\section*{Statement and conventions}

\paragraph{On ``collinear''.}
A normal-metal lead joins a ferromagnet through a region that may contain any static disorder. The magnetisation lies along one axis, $z$, and there is no spin--orbit coupling. The Hamiltonian then commutes with $\sigma_z$, and the spins $s=\uparrow,\downarrow$ scatter separately. The electrons are independent and scatter elastically, the temperature is zero, and the response is linear. At the Fermi energy the normal lead has $N$ propagating channels per spin, with the same orbital wave functions for both spins. The ferromagnet has $M_s$ channels; these numbers may differ and may be zero.

\paragraph{On ``unitary''.}
Every channel is normalised to unit flux. The $N\times N$ matrix $r_s$ describes reflection \emph{on the normal side}: $r_{s,nm}$ is the amplitude from channel $m$ into channel $n$. The $M_s\times N$ matrix $t_s$ describes transmission into the ferromagnet, and $t'_s$ transmission out of it. Unitarity of the scattering matrix of each spin gives
\begin{equation}\label{eq:unit}
r_s^\dagger r_s+t_s^\dagger t_s=\mathbf 1_N,\qquad
r_s r_s^\dagger+t'_s t_s'^{\dagger}=\mathbf 1_N .
\end{equation}
Write each conductance as $G=(e^2/h)\,g$. The Landauer conductances and the mixing conductance are defined by
\begin{equation}\label{eq:def}
g_s=\operatorname{tr}t_s^\dagger t_s,\qquad
g_{\rm mix}=\sum_{n,m}\left[\delta_{nm}-r_{\uparrow,nm}r_{\downarrow,nm}^{*}\right]
=N-\operatorname{tr}r_\uparrow r_\downarrow^\dagger .
\end{equation}
The result to be proved is
\begin{equation}\label{eq:bound}
\operatorname{Re}G_{\rm mix}\ \ge\ \frac{G_\uparrow+G_\downarrow}{2}.
\end{equation}

\paragraph{On what $G_{\rm mix}$ measures.}
Keep the ferromagnet in equilibrium and let the normal reservoir feed all channels equally and without mutual coherence. The occupation in excess of equilibrium, integrated over energy, is a Hermitian $2\times2$ spin matrix $a$ with the dimension of energy. It is built like a density matrix: a spinor $\psi$ contributes in proportion to $\psi_s\psi_{s'}^*$. Each incoming channel carries the excess particle flux $a/h$.

The equilibrium occupation carries no current, because by the second relation in \eqref{eq:unit} reflected and transmitted electrons together fill the outgoing channels to the level of the incoming ones. Reflection from $m$ into $n$ multiplies $a_{ss'}$ by $r_{s,nm}r_{s',nm}^*$. Subtracting the reflected from the incoming flux gives the particle-current matrix $I$ towards the ferromagnet:
\begin{equation}\label{eq:current}
hI=\begin{pmatrix}
g_\uparrow a_{\uparrow\uparrow} & g_{\rm mix}\,a_{\uparrow\downarrow}\\
g_{\rm mix}^*\,a_{\downarrow\uparrow} & g_\downarrow a_{\downarrow\downarrow}
\end{pmatrix}.
\end{equation}
For a transverse spin imbalance $a=\mu\sigma_x$, the spin current $J_i=(\hbar/2)\operatorname{tr}\sigma_iI$ has the components
\begin{equation}\label{eq:spin}
J_x=\frac{\mu}{2\pi}\operatorname{Re}g_{\rm mix},\qquad
J_y=-\frac{\mu}{2\pi}\operatorname{Im}g_{\rm mix}.
\end{equation}
A charge imbalance $a=\mu\mathbf 1$ drives the particle current $(g_\uparrow+g_\downarrow)\mu/h$. The bound therefore says that transverse spin, counted in units of $\hbar/2$, leaves the normal metal at least as fast as particles do under an imbalance of the same size.

\section*{First derivation: completing a square of amplitudes}

\paragraph{Where unitarity enters.}
For any matrix $X$ let $\|X\|^2=\operatorname{tr}X^\dagger X=\sum_{n,m}|X_{nm}|^2$. The trace of the first relation in \eqref{eq:unit} is
\begin{equation}\label{eq:gs}
g_s=N-\|r_s\|^2 .
\end{equation}
The matrices $t_\uparrow$ and $t_\downarrow$ may have different numbers of rows. Equation \eqref{eq:gs} removes them and expresses all three conductances through two matrices of the same size, which can be subtracted.

\paragraph{The square.}
Two complex numbers obey $|\alpha-\beta|^2=|\alpha|^2+|\beta|^2-2\operatorname{Re}\alpha\beta^*$. Put $\alpha=r_{\uparrow,nm}$ and $\beta=r_{\downarrow,nm}$, sum over $n$ and $m$, and insert \eqref{eq:def} and \eqref{eq:gs}:
\begin{equation}
\begin{aligned}
\|r_\uparrow-r_\downarrow\|^2
&=\|r_\uparrow\|^2+\|r_\downarrow\|^2-2\operatorname{Re}\operatorname{tr}r_\uparrow r_\downarrow^\dagger\\
&=(N-g_\uparrow)+(N-g_\downarrow)-2\,(N-\operatorname{Re}g_{\rm mix}).
\end{aligned}
\end{equation}
The channel number cancels, leaving
\begin{equation}\label{eq:square}
\operatorname{Re}g_{\rm mix}-\frac{g_\uparrow+g_\downarrow}{2}
=\frac12\sum_{n,m}\left|r_{\uparrow,nm}-r_{\downarrow,nm}\right|^2 .
\end{equation}
The right side is a sum of non-negative terms. Multiplication by $e^2/h$ proves \eqref{eq:bound}.

\paragraph{On the equality sign.}
The sum vanishes if and only if $r_\uparrow=r_\downarrow$, and then $g_{\rm mix}=g_\uparrow=g_\downarrow$. A contact with $G_\uparrow\ne G_\downarrow$ thus obeys the strict inequality. Equal conductances do not suffice for equality: one channel with $r_\uparrow=e^{i\varphi}$ and $r_\downarrow=1$ transmits nothing, yet has $\operatorname{Re}g_{\rm mix}=1-\cos\varphi$. Nor can the mean in \eqref{eq:bound} be replaced by the larger conductance. One channel with $r_\uparrow=1/2$ and $r_\downarrow=1$ has $g_\uparrow=3/4$, $g_\downarrow=0$ and $g_{\rm mix}=1/2$.

\paragraph{On phases and disorder.}
A change of channel basis, or a shift of the reference plane within the normal lead, replaces $r_s$ by $Ur_sV$, with the same unitary $U$ and $V$ for both spins. The trace in \eqref{eq:def} and the norms above are unchanged. Moreover, \eqref{eq:square} holds for each arrangement of impurities and is linear in the conductances. It therefore holds for their averages over any ensemble, including that of a diffusive contact, with the averaged sum of squares on the right.

\paragraph{The square for a model interface.}
Model the contact between a magnetic memory electrode and a metal line by two free-electron metals of equal electron mass, meeting at a flat potential step. Assume the Fermi wave numbers $k=12\,\mathrm{nm}^{-1}$ in the normal metal and $k_\uparrow=10\,\mathrm{nm}^{-1}$, $k_\downarrow=4\,\mathrm{nm}^{-1}$ in the ferromagnet. The wave vector $\mathbf k_\parallel$ along the interface is conserved, so $r_s$ is diagonal. An area $A$ with $Ak^2\gg1$ holds $N=Ak^2/4\pi$ channels, spread uniformly over $u=k_\parallel^2/k^2$ between 0 and 1.

In units of $k$ the normal wave numbers are $q=\sqrt{1-u}$ and $q_s=\sqrt{\kappa_s^2-u}$, where $\kappa_s=k_s/k$. For $u>\kappa_s^2$ take $q_s=i\sqrt{u-\kappa_s^2}$, so that the wave decays in the ferromagnet. Continuity of the wave function and its slope requires $q(1-r_s)=q_s(1+r_s)$, whence $r_s=(q-q_s)/(q+q_s)$. The conductances per channel, $\gamma=g/N$, are
\begin{equation}\label{eq:step}
\gamma_s=\int_0^{\kappa_s^2}\frac{4qq_s}{(q+q_s)^2}\,du,\qquad
\gamma_{\rm mix}=1-\int_0^1 r_\uparrow r_\downarrow^*\,du .
\end{equation}
For this model $\gamma_\uparrow=0.650$, $\gamma_\downarrow=0.0648$, $\operatorname{Re}\gamma_{\rm mix}=0.768$ and $\operatorname{Im}\gamma_{\rm mix}=-0.315$. Multiplication by $e^2k^2/4\pi h=444\,\mathrm{S}/\mu\mathrm{m}^2$ turns them into conductances per area. The real part exceeds the mean of $\gamma_\uparrow$ and $\gamma_\downarrow$ by $0.410$. Separate integration of the square gives $\frac12\int_0^1|r_\uparrow-r_\downarrow|^2du=0.410$, as \eqref{eq:square} requires.

\section*{Second derivation: symmetry and a positive probability}

\paragraph{Premises in place of amplitudes.}
Now discard the scattering matrix and treat the contact as a device that receives the flux $a/h$ in each channel and returns, on average over the channels, $\Phi(a)/h$. The net current is
\begin{equation}\label{eq:map}
hI=N\,[\,a-\Phi(a)\,].
\end{equation}
Four premises are made.
\begin{enumerate}
\item Linearity: $\Phi$ is linear and takes Hermitian matrices to Hermitian matrices. It then extends to all complex $2\times2$ matrices, with $\Phi(X^\dagger)=\Phi(X)^\dagger$.
\item Positivity: if $a$ is positive semidefinite, so is $\Phi(a)$. Added electrons return with non-negative probability in every spin state.
\item Axial symmetry: $\Phi(WaW^\dagger)=W\Phi(a)W^\dagger$ for each spin rotation $W=e^{-i\varphi\sigma_z/2}$ about the magnetisation.
\item Particle conservation: electrons that do not return enter the ferromagnet.
\end{enumerate}

\paragraph{What symmetry leaves of $\Phi$.}
Let $E_{ss'}=|s\rangle\langle s'|$. A rotation leaves $E_{\uparrow\uparrow}$ and $E_{\downarrow\downarrow}$ unchanged, multiplies $E_{\uparrow\downarrow}$ by $e^{-i\varphi}$, and multiplies $E_{\downarrow\uparrow}$ by $e^{i\varphi}$. By premise 3 the image of each matrix acquires the same factor as the matrix itself. Hence diagonal matrices go into diagonal matrices, and $E_{\uparrow\downarrow}$ goes into a multiple $\eta E_{\uparrow\downarrow}$ of itself. Premise 1 fixes the image of $E_{\downarrow\uparrow}$, so that
\begin{equation}\label{eq:form}
\Phi(a)=\begin{pmatrix}
p_{\uparrow\uparrow}a_{\uparrow\uparrow}+p_{\uparrow\downarrow}a_{\downarrow\downarrow} & \eta\,a_{\uparrow\downarrow}\\
\eta^*a_{\downarrow\uparrow} & p_{\downarrow\uparrow}a_{\uparrow\uparrow}+p_{\downarrow\downarrow}a_{\downarrow\downarrow}
\end{pmatrix}.
\end{equation}
Here $p_{s's}\ge0$ is the probability that an electron sent in with spin $s$ returns with spin $s'$.

\paragraph{Identifying the conductances.}
By premise 4, an electron sent in with spin $s$ enters the ferromagnet with probability $1-p_{\uparrow s}-p_{\downarrow s}$. The mixing conductance is the coefficient of $a_{\uparrow\downarrow}$ in $hI_{\uparrow\downarrow}$. Thus
\begin{equation}\label{eq:ident}
g_s=N\,(1-p_{\uparrow s}-p_{\downarrow s}),\qquad g_{\rm mix}=N\,(1-\eta).
\end{equation}
Without spin flips, $p_{\uparrow\downarrow}=p_{\downarrow\uparrow}=0$, equation \eqref{eq:map} takes the form \eqref{eq:current}, so both derivations concern the same response coefficients.

\paragraph{The question that gives the bound.}
Send in electrons polarised along $+x$ and ask for the probability $w$ that one returns polarised along $-x$. With $|{\pm x}\rangle=(|{\uparrow}\rangle\pm|{\downarrow}\rangle)/\sqrt2$, all four entries of $|{+x}\rangle\langle{+x}|$ equal $1/2$, and the returning matrix is
\begin{equation}\label{eq:B}
B=\frac12\begin{pmatrix}
p_{\uparrow\uparrow}+p_{\uparrow\downarrow} & \eta\\
\eta^* & p_{\downarrow\uparrow}+p_{\downarrow\downarrow}
\end{pmatrix}.
\end{equation}
Its expectation value in the reversed state is
\begin{equation}
w=\langle{-x}|B|{-x}\rangle=\frac14\Big(\sum_{s',s}p_{s's}-2\operatorname{Re}\eta\Big).
\end{equation}
By \eqref{eq:ident} the four probabilities add up to $2-(g_\uparrow+g_\downarrow)/N$, and $\operatorname{Re}\eta=1-\operatorname{Re}g_{\rm mix}/N$. Therefore
\begin{equation}\label{eq:prob}
\operatorname{Re}g_{\rm mix}-\frac{g_\uparrow+g_\downarrow}{2}=2Nw .
\end{equation}
Premise 2 gives $w\ge0$, which proves \eqref{eq:bound} again. The factor 2 comes from the balance of spin: a transmitted electron removes $\hbar/2$ of $x$ spin from the normal metal, whereas one that returns reversed removes twice that amount and carries no charge across.

\paragraph{What else positivity gives.}
A positive semidefinite matrix has a non-negative determinant. Without spin flips, $\det B\ge0$ reads $|\eta|^2\le p_{\uparrow\uparrow}p_{\downarrow\downarrow}$, or
\begin{equation}\label{eq:disc}
|N-g_{\rm mix}|^2\le(N-g_\uparrow)(N-g_\downarrow).
\end{equation}
So $g_{\rm mix}$ lies in a disc centred on $N$ in the complex plane. The leftmost point of the disc gives
\begin{equation}\label{eq:sharp}
\operatorname{Re}g_{\rm mix}\ge\frac{g_\uparrow+g_\downarrow}{2}
+\frac12\left(\sqrt{N-g_\uparrow}-\sqrt{N-g_\downarrow}\right)^2 .
\end{equation}
Reflection matrices that are non-negative multiples of $\mathbf 1_N$ attain this value, so no higher bound follows from $N$, $g_\uparrow$ and $g_\downarrow$ alone. For the model interface, \eqref{eq:sharp} raises the lower limit on $\operatorname{Re}\gamma_{\rm mix}$ from $0.358$ to $0.428$.

The plot below compares $\operatorname{Re}\gamma_{\rm mix}$ of the potential step with the two lower limits, the mean in \eqref{eq:bound} and the sharper \eqref{eq:sharp}, as $k_\downarrow$ varies at fixed $k=12\,\mathrm{nm}^{-1}$ and $k_\uparrow=10\,\mathrm{nm}^{-1}$. By \eqref{eq:square} its height above the mean is half the channel average of $|r_\uparrow-r_\downarrow|^2$, and for strongly different wave numbers the sharper limit recovers only a small part of this gap. All three curves meet at $k_\downarrow=k_\uparrow$, where $r_\uparrow=r_\downarrow$.

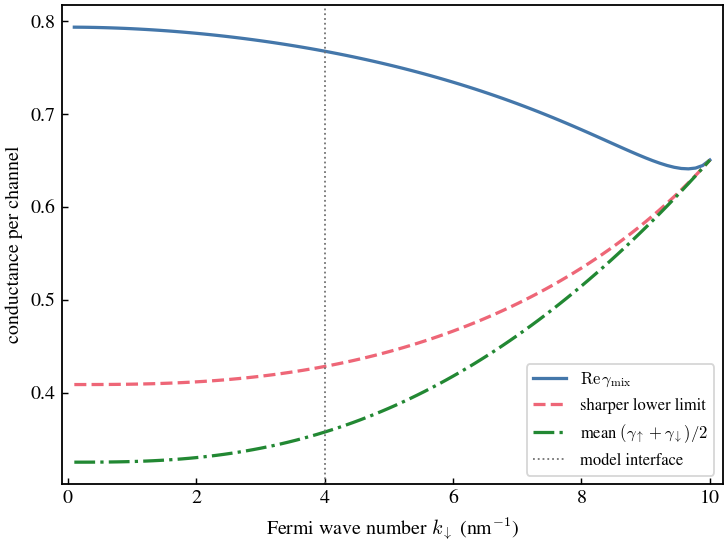

\paragraph{Making the contact diffusive.}
Insert a normal layer of thickness $L$ between the reservoir and an interface without spin flips. Let the layer conserve spin, randomise channel and orbital phase, and reverse an electron's direction with probability $1/\ell$ per unit length. The forward and backward streams $a(\xi)$ and $b(\xi)$ at depth $\xi$ then obey
\begin{equation}
\frac{da}{d\xi}=\frac{db}{d\xi}=-\frac{a-b}{\ell}.
\end{equation}
The difference $a-b$ is constant. For the layer alone, $b(L)=0$ gives $a(0)=(1+L/\ell)\,a(L)$. The layer thus transmits with probability $T=1/(1+L/\ell)$ and reflects with probability $1-T$, from either side.

An electron that returns to the reservoir is either turned back by the layer, or crosses it, meets the interface $j+1$ times and crosses back. Summing these histories gives the map of the whole contact,
\begin{equation}\label{eq:series}
\Phi'=(1-T)\,\mathrm{id}+T^2\sum_{j=0}^\infty(1-T)^j\,\Phi^{j+1},
\end{equation}
where id is the identity map. Each term is a composition of positive, axially symmetric maps with a non-negative weight. Hence $\Phi'$ meets the premises, and the diffusive contact obeys \eqref{eq:bound}.

The map $\Phi$ multiplies each matrix element by a number $\rho=1-\gamma$, with $|\rho|\le1$ by \eqref{eq:disc}. The geometric series converges to $\rho'=1-T+T^2\rho/[1-(1-T)\rho]$. For $\gamma'=1-\rho'$ this is
\begin{equation}\label{eq:ohm}
\gamma'=\frac{\gamma}{1+\gamma L/\ell},
\end{equation}
for $\gamma_\uparrow$, $\gamma_\downarrow$ and the complex $\gamma_{\rm mix}$ alike. With the model interface \eqref{eq:step} and an assumed $\ell=2$ nm, the model contact has the following values; the last column is the left side of \eqref{eq:bound} divided by the right.
\begin{center}
\begin{tabular}{cccccc}
$L$ (nm) & $\gamma'_\uparrow$ & $\gamma'_\downarrow$ & $\operatorname{Re}\gamma'_{\rm mix}$ & $\operatorname{Im}\gamma'_{\rm mix}$ & ratio\\
\hline
0 & $0.6504$ & $0.0648$ & $0.7676$ & $-0.3150$ & $2.15$\\
2 & $0.3941$ & $0.0609$ & $0.4517$ & $-0.0977$ & $1.99$\\
10 & $0.1530$ & $0.0490$ & $0.1626$ & $-0.0122$ & $1.61$\\
40 & $0.0464$ & $0.0282$ & $0.0473$ & $-0.0010$ & $1.27$
\end{tabular}
\end{center}
The ratio falls from row to row and stays above 1. By \eqref{eq:ohm}, $\gamma'L/\ell\to1$ as $L/\ell\to\infty$ for every non-zero $\gamma$. A thick diffusive layer therefore drives the ratio to 1, provided that the interface transmits both spins.

\section*{What each route assumes}

\paragraph{The first route.}
It assumes coherent, elastic scattering of independent electrons, conservation of $\sigma_z$, and normal-lead channels common to both spins. The last two premises define the matrices $r_s$ and allow them to be compared entry by entry. Unitarity is used once in the proof, in \eqref{eq:gs}. Time-reversal symmetry, conservation of $\mathbf k_\parallel$ and the values of $M_s$ do not enter. In return for requiring amplitudes, this route gives the condition for equality, $r_\uparrow=r_\downarrow$.

\paragraph{The second route.}
It assumes equal feeding of the channels and the four listed premises. It needs no orbital phase coherence, which is why it applies to \eqref{eq:series}. It also allows spin flips that respect the axial symmetry: \eqref{eq:prob} was derived with arbitrary $p_{\uparrow\downarrow}$ and $p_{\downarrow\uparrow}$. In that case $G_s$ counts the electrons that arrive with spin $s$ and enter the ferromagnet with either spin. The sharper statements \eqref{eq:disc} and \eqref{eq:sharp} used the absence of flips in addition.

\paragraph{How the two sets of premises are related.}
Those of the first route imply those of the second. With $K_{nm}=\operatorname{diag}(r_{\uparrow,nm},r_{\downarrow,nm})$, coherent reflection is the map
\begin{equation}
\Phi(a)=\frac1N\sum_{n,m}K_{nm}\,a\,K_{nm}^\dagger .
\end{equation}
It is linear and positive, each $K_{nm}$ commutes with $W$, and \eqref{eq:unit} conserves particles. The amplitude for reversal is $\langle{-x}|K_{nm}|{+x}\rangle=(r_{\uparrow,nm}-r_{\downarrow,nm})/2$, so $4Nw=\|r_\uparrow-r_\downarrow\|^2$, and \eqref{eq:prob} becomes \eqref{eq:square}. The converse implication is false, since diagonal matrices $K_{nm}$ cannot produce a map with spin flips.

\paragraph{What both routes assume.}
Both evaluate the spin current on the normal side. To read \eqref{eq:spin} as the angular momentum delivered to the magnet per unit time takes a further premise, that the magnet absorbs all of this transverse spin current. The inequality does not depend on it.

Both also refer the current to the \emph{incoming} occupation $a$, and this choice matters. Take an interface without spin flips, with $N$ channels per spin on each side, and define the local occupation as the mean of the two streams. On the normal side each element of it is $(1-\gamma/2)$ times that of $a$. On the ferromagnetic side the diagonal elements are $\gamma_sa_{ss}/2$, and the transverse element is zero if that spin is absorbed. Dividing the currents by the local drops across the interface gives different coefficients,
\begin{equation}
\tilde\gamma_s=\frac{\gamma_s}{1-\gamma_s},\qquad
\tilde\gamma_{\rm mix}=\frac{\gamma_{\rm mix}}{1-\gamma_{\rm mix}/2}.
\end{equation}
For $r_\uparrow=r_\downarrow$ with $\gamma=1/2$ they are $\tilde\gamma_s=1$ and $\tilde\gamma_{\rm mix}=2/3$, and by continuity $\operatorname{Re}\tilde\gamma_{\rm mix}$ stays below the mean of the $\tilde\gamma_s$ when the two reflection matrices differ slightly. The bound \eqref{eq:bound} thus holds for the conductances defined by \eqref{eq:def} or \eqref{eq:ident}, and does not carry over to these locally referred ones.